# Does surface stress stay constant when the wire gives way?

**Student:** A long silver wire of radius $R$, with surface stress $f$ and no external load, has mean pressure $4f/(3R)$. Which $f$ goes in? The surface squeezes the wire, so the surface itself is strained.

**Lecturer:** That is the assumption to examine: that $f$ keeps the value $f_0$ it has on an unstrained lattice. First, the conventions. Tensile stress is positive, and pressure is $P=-\sigma_{kk}/3$. Stresses are true stresses, so $R$, the area $A$ and the volume $V$ belong to the deformed body. Strain is measured from the stress-free bulk lattice. The wire is a single crystal without internal interfaces.

**Student:** Where does $f_0$ enter the derivation?

**Lecturer:** Later than you might expect. For a body at rest without body forces or external tractions, virtual work gives

$$\int_V \sigma_{ij}\,\delta\varepsilon_{ij}\,dV+\int_A f_{ij}\,\delta\varepsilon_{ij}\,dA=0 .$$

Choose a uniform virtual strain. It comes out of both integrals, and since its components are arbitrary,

$$\int_V \sigma_{ij}\,dV=-\int_A f_{ij}\,dA .$$

Take the trace, with $\langle f\rangle$ the area average of $f_{kk}/2$:

$$\langle P\rangle=\frac{2\langle f\rangle A}{3V}.$$

**Student:** No $f_0$ so far.

**Lecturer:** Right. The virtual strain is added to the actual equilibrium state, so $f_{ij}$ is the surface stress in that state. The assumption enters when we replace $\langle f\rangle$ by $f_0$. For a wire whose length far exceeds its radius, we let the share of the end faces go to zero. Then $A/V=2/R$, and the replacement gives

$$P_0=\frac{4f_0}{3R}.$$

**Student:** So dropping the assumption doesn't break the theorem. It makes its right-hand side unknown.

**Lecturer:** Yes, and elasticity supplies it. Let the wire axis be [001], and let the surface response be the same all around the circumference:

$$f_\theta=f_0+a\,\varepsilon_\theta+b\,\varepsilon_z,\qquad f_z=f_0+b\,\varepsilon_\theta+a\,\varepsilon_z .$$

Here $a$ and $b$ are surface elastic coefficients, defined as strain derivatives of the true surface stress.

**Student:** Silver is cubic, not isotropic. Why should the wire remain round?

**Lecturer:** Try a uniform strain with $\varepsilon_x=\varepsilon_y=\varepsilon_\theta$ and no shear. Cubic symmetry then gives equal transverse stresses $\sigma_x=\sigma_y=\sigma_t$. Force balance on the side surface and on a cross-section requires

$$\sigma_t=-\frac{f_\theta}{R},\qquad \sigma_z=-\frac{2f_z}{R}.$$

Hooke's law turns these into two equations for two strains:

$$(C_{11}+C_{12})\varepsilon_\theta+C_{12}\varepsilon_z=-\frac{f_\theta}{R},$$

$$2C_{12}\varepsilon_\theta+C_{11}\varepsilon_z=-\frac{2f_z}{R}.$$

The trial state satisfies every balance condition, so the round wire is a solution.

**Student:** But $f_\theta$ and $f_z$ contain the strains again.

**Lecturer:** For the first correction, put $f_0$ on the right. With $D=(C_{11}-C_{12})(C_{11}+2C_{12})$,

$$\varepsilon_\theta=\frac{f_0}{R}\,\frac{2C_{12}-C_{11}}{D},\qquad
\varepsilon_z=-\frac{f_0}{R}\,\frac{2C_{11}}{D}.$$

The average surface stress is therefore

$$\langle f\rangle=f_0+\frac{a+b}{2}(\varepsilon_\theta+\varepsilon_z)
=f_0\left(1-\frac{\ell}{R}\right),$$

$$\ell=\frac{(a+b)(3C_{11}-2C_{12})}{2D}.$$

Insert this in the theorem:

$$\langle P\rangle=\frac{4f_0}{3R}\left[1-\frac{\ell}{R}+O(R^{-2})\right].$$

**Student:** Something looks wrong. If $2C_{12}>C_{11}$, the hoop strain is positive for positive $f_0$. You compress the wire from every side and it gets thicker?

**Lecturer:** It does. The axial compression is twice the transverse one, and its Poisson expansion wins. The compiled room-temperature values for silver listed by Blaschke are $C_{11}=$ 123.99 GPa and $C_{12}=$ 93.67 GPa, which meet your condition. The axial contraction is larger than the hoop expansion, so the surface loses area.

**Student:** Then give me a size.

**Lecturer:** Take $R=$ 5 nm. For the surface I use assumed parameters: $f_0=$ 1 N/m, $a=$ 7 N/m and $b=$ 3 N/m. The results belong to this model wire with silver's bulk stiffness.

| Quantity | Value |
|---|---:|
| Pressure with constant surface stress, $P_0$ | 267 MPa |
| Hoop strain, first order | 0.134 % |
| Axial strain, first order | −0.525 % |
| Length $\ell$ | 0.0978 nm |
| First correction to the pressure | −5.22 MPa |
| Correction relative to $P_0$ | −1.96 % |

**Student:** You stopped after one step. How do I know the next one doesn't undo it?

**Lecturer:** Solve the two linear equations with the strains kept in $f_\theta$ and $f_z$. The relative correction becomes −1.88 %. The change from the first-order result is less than a tenth of the first correction, for these parameters and within linear bulk and surface elasticity.

**Student:** One more objection. You used the deformed radius. Suppose the 5 nm is the radius $R_0$ that the same atoms would have in the stress-free lattice.

**Lecturer:** Then $R=R_0(1+\varepsilon_\theta)$, and the geometry adds a term of the same order:

$$\langle P\rangle=\frac{4f_0}{3R_0}\left[1-\frac{\ell}{R_0}-\varepsilon_\theta+O(R_0^{-2})\right].$$

To this order, $\varepsilon_\theta$ is evaluated with $R_0$ in place of $R$. The total correction is then −2.09 %. That's why the radius convention has to accompany the formula.

**Student:** And the claim that only specific area matters, not curvature?

**Lecturer:** It holds for a given $\langle f\rangle$. Once $\langle f\rangle$ responds to strain, shape returns through the strain. Compare a sphere with the same $A/V$, the same bulk constants and the same surface parameters. Its radius is $3R/2$, and its leading pressure is again $4f_0/(3R)$. But its stress is hydrostatic, with strain

$$\varepsilon=-\frac{4f_0}{3R(C_{11}+2C_{12})}$$

in every direction, to first order. Its relative pressure correction is

$$-\frac{4(a+b)}{3R(C_{11}+2C_{12})},$$

which is −0.857 % here. The wire's first correction is 2.28 times as large.

The plot below shows the relative pressure corrections against the wire radius $R$, with $f_0=$ 1 N/m, $a=$ 7 N/m, $b=$ 3 N/m and silver's bulk stiffness held fixed; the sphere compared at each $R$ has radius $3R/2$. Both shapes lose more pressure as $R$ shrinks, and the wire always loses more than the sphere. For the thinnest wires, the first-order curve separates visibly from the full linear solution and overstates the loss.

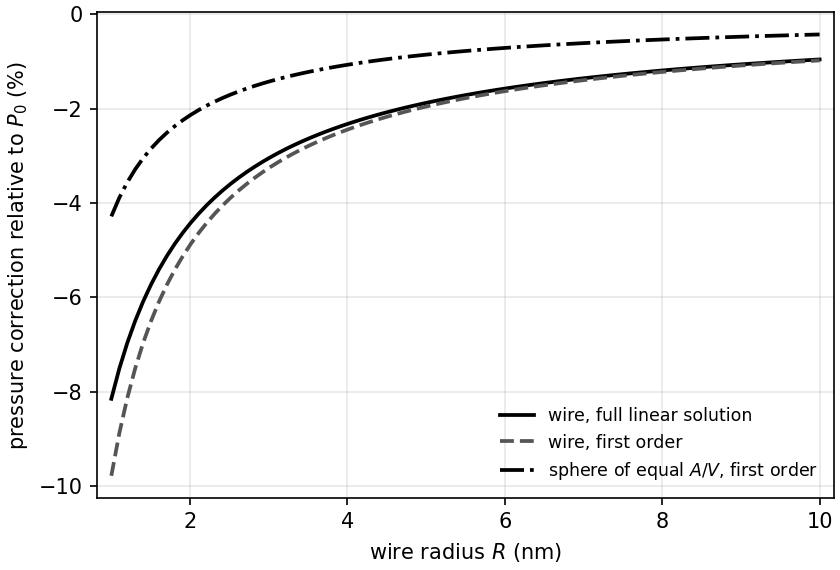

**Student:** So equal specific area gives equal pressure at constant surface stress, but not once the surface responds elastically.

**Lecturer:** Yes. The force balance is unchanged; what changes is the surface stress you put into it. For this wire, that lowers the pressure by the fraction $\ell/R$ at first order.